\section{Net defect excess after local recombination, inferred from counts behind a plane}

\subsection{Balance of displaced atoms}

Germanium ions of 1 MeV enter silicon at $z=0$ and move towards larger depth $z$. Per ion and unit depth, $N_d(z)$ host atoms are displaced. Each leaves a vacancy at its starting depth and becomes an interstitial at its final depth. A chain of replacements counts as one displacement, from the site left empty to the final interstitial position. The stopped ions have the depth density $p(z)$ with unit area, and $\Phi$ is the fluence. The collision cascades of different ions are taken as independent, so that all densities are proportional to $\Phi$.

Let $I$ and $V$ be the volume concentrations of interstitials and vacancies. A stopped ion raises $I-V$ by one unit, whether it rests between sites, fills a vacancy, or takes a site and turns its host atom into an interstitial. Recombination removes one interstitial and one vacancy together. If both come from the same depth, $I-V$ at that depth keeps its value. The net excess $C=I-V$ is therefore fixed by the collisions and the stopped ions alone.

Let $J(z)$ be the number of atoms per ion carried forward through the plane at $z$, less the number carried backward. Between $z$ and $z+\mathrm{d}z$ the displacements deposit $J(z)-J(z+\mathrm{d}z)$ atoms more than they remove. With the stopped ions,
\begin{equation}
C(z)=\Phi\left[p(z)-\frac{\mathrm{d}J}{\mathrm{d}z}\right].
\label{eq:balance}
\end{equation}

The flow $J$ follows from the displacements. An atom that starts at $z$ moves by $r$ along the depth axis, with mean $\langle r\rangle=h(z)$ and mean square $\langle r^2\rangle=q(z)$. For a smooth function $g(z)$ that vanishes near the surface and at great depth, the displacements change the sum of $g$ over all atoms by
\begin{equation}
\int N_d\,\langle g(z+r)-g(z)\rangle\,\mathrm{d}z
=\int N_d\left(h\,g'+\tfrac12 q\,g''+\dots\right)\mathrm{d}z .
\end{equation}
Integration by parts moves the derivatives from $g$ to the other factors. The same change equals $-\int g\,J'\,\mathrm{d}z$, and $g$ is arbitrary, so
\begin{equation}
J=N_d h-\tfrac12\frac{\mathrm{d}(N_d q)}{\mathrm{d}z}+\dots
\label{eq:flow}
\end{equation}
When the displacements are short compared with the depth over which $N_d$, $h$ and $q$ vary, and the second and later terms are small against $N_d h$, the first term remains:
\begin{equation}
C(z)=\Phi\left[p(z)-\frac{\mathrm{d}(N_d h)}{\mathrm{d}z}\right].
\label{eq:result}
\end{equation}
This holds at depths that displacements starting at the surface do not reach. Complete local recombination leaves one species at each depth: interstitials of concentration $C$ where $C>0$, and vacancies of concentration $-C$ where $C<0$. The factor $h$ stands inside the derivative, because a change of $h$ with depth also piles up or thins out the displaced atoms.

\subsection{The inverse problem}

Let $A(z)$ be the net excess per ion at all depths beyond $z$, and $P(z)$ the fraction of ions stopped there. Integration of \eqref{eq:balance} from $z$ to great depth, where $J$ vanishes, gives
\begin{equation}
A(z)=P(z)+J(z).
\label{eq:count}
\end{equation}
A count behind a plane thus yields $J$ without numerical differentiation of a profile.

The following values are made for this exercise. They are treated as results of a binary-collision calculation. Each count comes from its own set of ion histories, so the errors of the counts are independent.

\begin{center}
\begin{tabular}{lcccc}
\hline
Plane & 1 & 2 & 3 & 4 \\
Depth $z_i$ (nm) & 250 & 450 & 650 & 850 \\
Net excess beyond plane, $A_i$ & 6.11 & 11.41 & 6.99 & 1.22 \\
\hline
\end{tabular}
\end{center}

The standard error of each count is 0.08. The stopped ions have a Gaussian depth density with mean $R_p=$ 650 nm and standard deviation $\Delta=$ 150 nm, with standard errors of 10 nm and 5 nm. The number of displaced atoms per ion is $N=$ 12000, with a standard error of 150. These errors are independent of each other and of the counts. The fluence is 10¹² cm$^{-2}$.

The model takes $h$ as constant and $J$ as a Gaussian,
\begin{equation}
J(z)=G\exp\left[-\frac{(z-z_m)^2}{2s^2}\right].
\label{eq:gauss}
\end{equation}
The Gaussian forms of $J$ and $N_d$ are continued mathematically over all $z$, and $N$ denotes the area of the continued $N_d$. Sought are $z_m$, $s$ and $h$, and from them the net excess. Planes 1 to 3 serve for the inference, and plane 4 is held back as a check.

\subsection{Inference of the parameters}

For the Gaussian ion density,
\begin{equation}
P(z)=\tfrac12\,\mathrm{erfc}\left(\frac{x}{\sqrt2}\right),\qquad x=\frac{z-R_p}{\Delta}.
\end{equation}
The flows $J_i=A_i-P(z_i)$ through planes 1, 2 and 3 are 5.11, 10.5 and 6.49 atoms per ion.

Let $y_i=\ln J_i$, and let $d=z_2-z_1=z_3-z_2$ be the spacing. By \eqref{eq:gauss}, $y$ is a parabola in $z$. Its second and first differences are
\begin{align}
\kappa&\equiv 2y_2-y_1-y_3=\frac{d^2}{s^2},\\
y_3-y_1&=\frac{2d\,(z_m-z_2)}{s^2}=2\kappa\mu,\qquad \mu\equiv\frac{z_m-z_2}{d}.
\end{align}
Hence
\begin{equation}
s=\frac{d}{\sqrt\kappa},\qquad
z_m=z_2+d\,\frac{y_3-y_1}{2\kappa},\qquad
G=J_2\,\exp\left(\frac{\kappa\mu^2}{2}\right).
\label{eq:inverse}
\end{equation}

The mean displacement follows from the area of $J$. An atom displaced forward by $r$ crosses every plane along a length $r$ and so adds $r$ to $\int J\,\mathrm{d}z$; a backward displacement adds its negative value of $r$ in the same way. The area is therefore $Nh$, and
\begin{equation}
h=\frac{\sqrt{2\pi}\,G\,s}{N}.
\label{eq:h}
\end{equation}
This step needs no truncation of the series \eqref{eq:flow}.

The data give $\kappa=$ 1.20 and $\mu=$ 0.0992. The inferred parameters are $s=$ 182.5 nm, $z_m=$ 469.8 nm, $G=$ 10.6 atoms per ion and $h=$ 0.403 nm.

\subsection{How errors in the data carry through}

The derivatives of $P$ are $\partial P/\partial R_p=p$ and $\partial P/\partial\Delta=p\,x$. A small error in the data therefore changes $y_i$ by
\begin{equation}
\delta y_i=\frac{\delta A_i-p_i\,\delta R_p-p_i x_i\,\delta\Delta}{J_i}.
\label{eq:dy}
\end{equation}
The errors of the counts enter one plane at a time. The errors of $R_p$ and $\Delta$ enter all planes together, so their effects are summed with signs before they are squared.

From \eqref{eq:inverse} and \eqref{eq:h}, apart from constants,
\begin{equation}
\ln h=y_2+\frac{(y_3-y_1)^2}{8\kappa}-\tfrac12\ln\kappa-\ln N .
\end{equation}
Differentiation gives $\delta\ln h=\sum_i a_i\,\delta y_i-\delta N/N$ with
\begin{equation}
a_{1}=\frac{\mu^2-\mu}{2}+\frac{1}{2\kappa},\qquad
a_2=1-\mu^2-\frac1\kappa,\qquad
a_{3}=\frac{\mu^2+\mu}{2}+\frac{1}{2\kappa}.
\label{eq:a}
\end{equation}
The weights add up to one, as they must: a common factor in all $J_i$ appears as the same factor in $h$. For the other two parameters,
\begin{align}
\delta\ln s&=\frac{\delta y_1-2\,\delta y_2+\delta y_3}{2\kappa},\\
\delta z_m&=\frac{d}{2\kappa}\left[(2\mu-1)\,\delta y_1-4\mu\,\delta y_2+(2\mu+1)\,\delta y_3\right].
\end{align}
Here the weights add up to zero, since a common factor in $J$ changes neither its width nor its centre.

For independent errors the variance of $\ln h$ is
\begin{equation}
u^2(\ln h)=\sum_i\left[\frac{a_i u(A)}{J_i}\right]^2
+\left[u(R_p)\sum_i\frac{a_ip_i}{J_i}\right]^2
+\left[u(\Delta)\sum_i\frac{a_ip_ix_i}{J_i}\right]^2
+\left[\frac{u(N)}{N}\right]^2,
\end{equation}
where $u$ denotes a standard error. The variances of $\ln s$ and $z_m$ have the same form with their own weights and without the last term. The contributions are:

\begin{center}
\begin{tabular}{lccccc}
\hline
Quantity & counts & $R_p$ & $\Delta$ & $N$ & total \\
\hline
$h$ (\%) & 0.83 & 0.21 & 0.018 & 1.2 & 1.5 \\
$s$ (\%) & 1.0 & 0.090 & 0.050 & -- & 1.0 \\
$z_m$ (nm) & 1.6 & 0.36 & 0.036 & -- & 1.7 \\
\hline
\end{tabular}
\end{center}

Thus $h=$ 0.403 $\pm$ 0.006 nm, $s=$ 182.5 $\pm$ 1.9 nm and $z_m=$ 469.8 $\pm$ 1.7 nm. The number of displaced atoms $N$ contributes the largest share to the error of $h$.

The weight $a_2$ vanishes when
\begin{equation}
d^2=s^2+(z_m-z_2)^2 .
\end{equation}
With this spacing, which is 184 nm for the inferred parameters, an error in the central count does not enter $h$ to first order.

\subsection{Check at the fourth plane}

A parabola through three equally spaced points is their interpolation. With $t=(z-z_2)/d$,
\begin{equation}
\ln J(z)=\frac{t(t-1)}2\,y_1+(1-t^2)\,y_2+\frac{t(t+1)}2\,y_3
\equiv\sum_i\ell_i(t)\,y_i .
\label{eq:lag}
\end{equation}
Plane 4 lies at $t=2$, where the weights are $1$, $-3$ and $3$. The model therefore predicts
\begin{equation}
A_4=P(z_4)+J_1\left(\frac{J_3}{J_2}\right)^3 .
\end{equation}
This is 1.30, against the count of 1.22. The standard error of the difference, from the four counts alone, is
\begin{equation}
\left\{u^2(A)+J^2(z_4)\,u^2(A)\left[\frac1{J_1^2}+\frac9{J_2^2}+\frac9{J_3^2}\right]\right\}^{1/2},
\end{equation}
which equals 0.098. The difference is smaller than this error, so the fourth count gives no reason to reject the Gaussian form.

\subsection{Net excess and number of surviving defects}

Insertion of \eqref{eq:gauss} into \eqref{eq:balance} gives
\begin{equation}
\frac{C(z)}{\Phi}=p(z)+\frac{z-z_m}{s^2}\,J(z).
\label{eq:profile}
\end{equation}
At the four planes its values are −33.7, −5.16, 37.8 and 14.9 per ion and micrometre. Planes 1 and 2 lie in the region of surviving vacancies, planes 3 and 4 in that of surviving interstitials. At the stated fluence the vacancy concentration at plane 1 is 3.37 × 10¹⁷ cm$^{-3}$, and the interstitial concentration at plane 3 is 3.78 × 10¹⁷ cm$^{-3}$.

The sign changes at one depth $z_0$. For $z\ge z_m$ both terms of \eqref{eq:profile} are non-negative and $p>0$, so $C>0$. For $z<z_m$, the slope $J'$ is positive, and
\begin{equation}
\frac{\mathrm{d}}{\mathrm{d}z}\ln\frac{p}{J'}
=\frac{R_p-z}{\Delta^2}-\frac{z_m-z}{s^2}+\frac1{z_m-z}.
\end{equation}
The inferred values satisfy $R_p>z_m$ and $\Delta<s$, which makes this derivative positive. The ratio $p/J'$ then rises from zero at $z\to-\infty$ without bound as $z\to z_m$, and passes through one once. Solving $p=J'$ gives $z_0=$ 465.9 nm.

The change of sign appears when \eqref{eq:profile} is plotted against depth, here with the inferred $z_m=$ 469.8 nm, $s=$ 182.5 nm and $G=$ 10.6 atoms per ion, and with $R_p=$ 650 nm and $\Delta=$ 150 nm for the stopped ions. The net excess is negative on the surface side of $z_0$, where vacancies survive, and positive beyond it, where interstitials survive. The density $p$ of the stopped ions is small beside both extremes of the net excess, which come mainly from the displaced atoms.

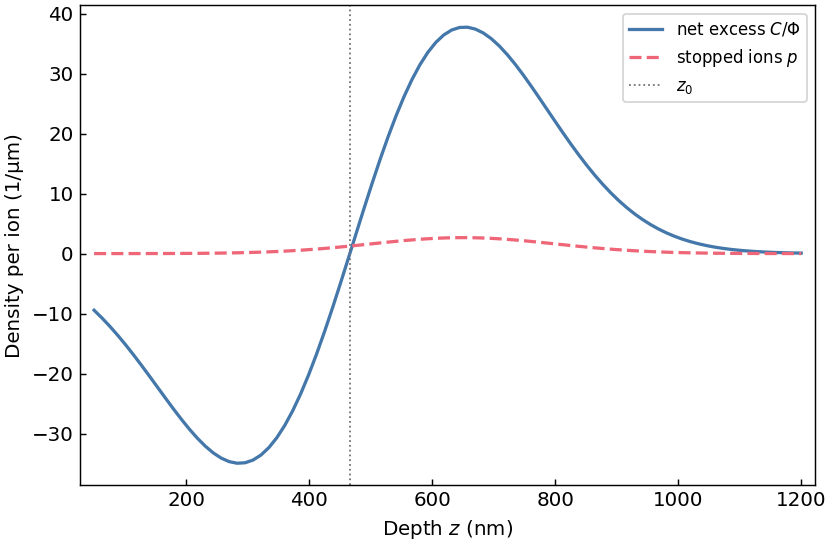

Since $A'=-C/\Phi$, the count $A(z)$ has its maximum at $z_0$. Per ion, $A(z_0)=$ 11.5 interstitials survive beyond $z_0$. If every ion stops in the solid and no atom leaves through the surface, the net excess over all depths is one atom per ion. The net number of vacancies between the surface and $z_0$ is therefore
\begin{equation}
n_V=A(z_0)-1=P(z_0)+J(z_0)-1 .
\label{eq:nv}
\end{equation}
This number includes the layer next to the surface, because it rests on the total balance and not on the shape of $J$ there.

Errors in the data also shift $z_0$. This shift does not change $n_V$ to first order, because $A'(z_0)=0$. With $\ell_i$ taken at $z_0$ and \eqref{eq:dy},
\begin{align}
\delta n_V={}&J(z_0)\sum_i\frac{\ell_i\,\delta A_i}{J_i}
+\left[p(z_0)-J(z_0)\sum_i\frac{\ell_ip_i}{J_i}\right]\delta R_p\nonumber\\
&+\left[p(z_0)\,x(z_0)-J(z_0)\sum_i\frac{\ell_ip_ix_i}{J_i}\right]\delta\Delta .
\end{align}
The terms in each bracket have opposite effects: a larger $P$ raises the share of the stopped ions in $A$ and lowers the inferred flow. At planes 1 to 3 they cancel, since one $\ell_i$ is one and the others are zero. The contributions to the standard error are 0.080 from the counts, 2.0 × 10⁻⁴ from $R_p$ and 4.8 × 10⁻⁴ from $\Delta$. The result is $n_V=$ 10.45 $\pm$ 0.08 vacancies per ion, or 1.05 × 10¹³ cm$^{-2}$ at the stated fluence.

\subsection{Effect of the spread of displacements}

The second term of \eqref{eq:flow} separates the centre of $J$ from the centre $z_d$ of $N_d$. For constant $h$ and $q$,
\begin{equation}
J(z)=h\,N_d(z)-\frac q2\,N_d'(z)\simeq h\,N_d\left(z-\frac{q}{2h}\right),
\end{equation}
to first order in $q/(2h)$ divided by the width of $N_d$. Thus $z_m=z_d+q/(2h)$, while the area and, to this order, the width are unchanged. For an assumed root-mean-square displacement $\sqrt q=$ 2 nm, the inferred $h$ gives a shift of 5.0 nm. This exceeds the standard error of $z_m$. Within the model, $z_m$ must therefore be read as the centre of the flow of displaced atoms, and the centre of the displacements themselves lies nearer the surface by this shift. The values of $A(z_0)$ and $n_V$ need no such correction, because \eqref{eq:balance} and \eqref{eq:count} contain the full flow $J$.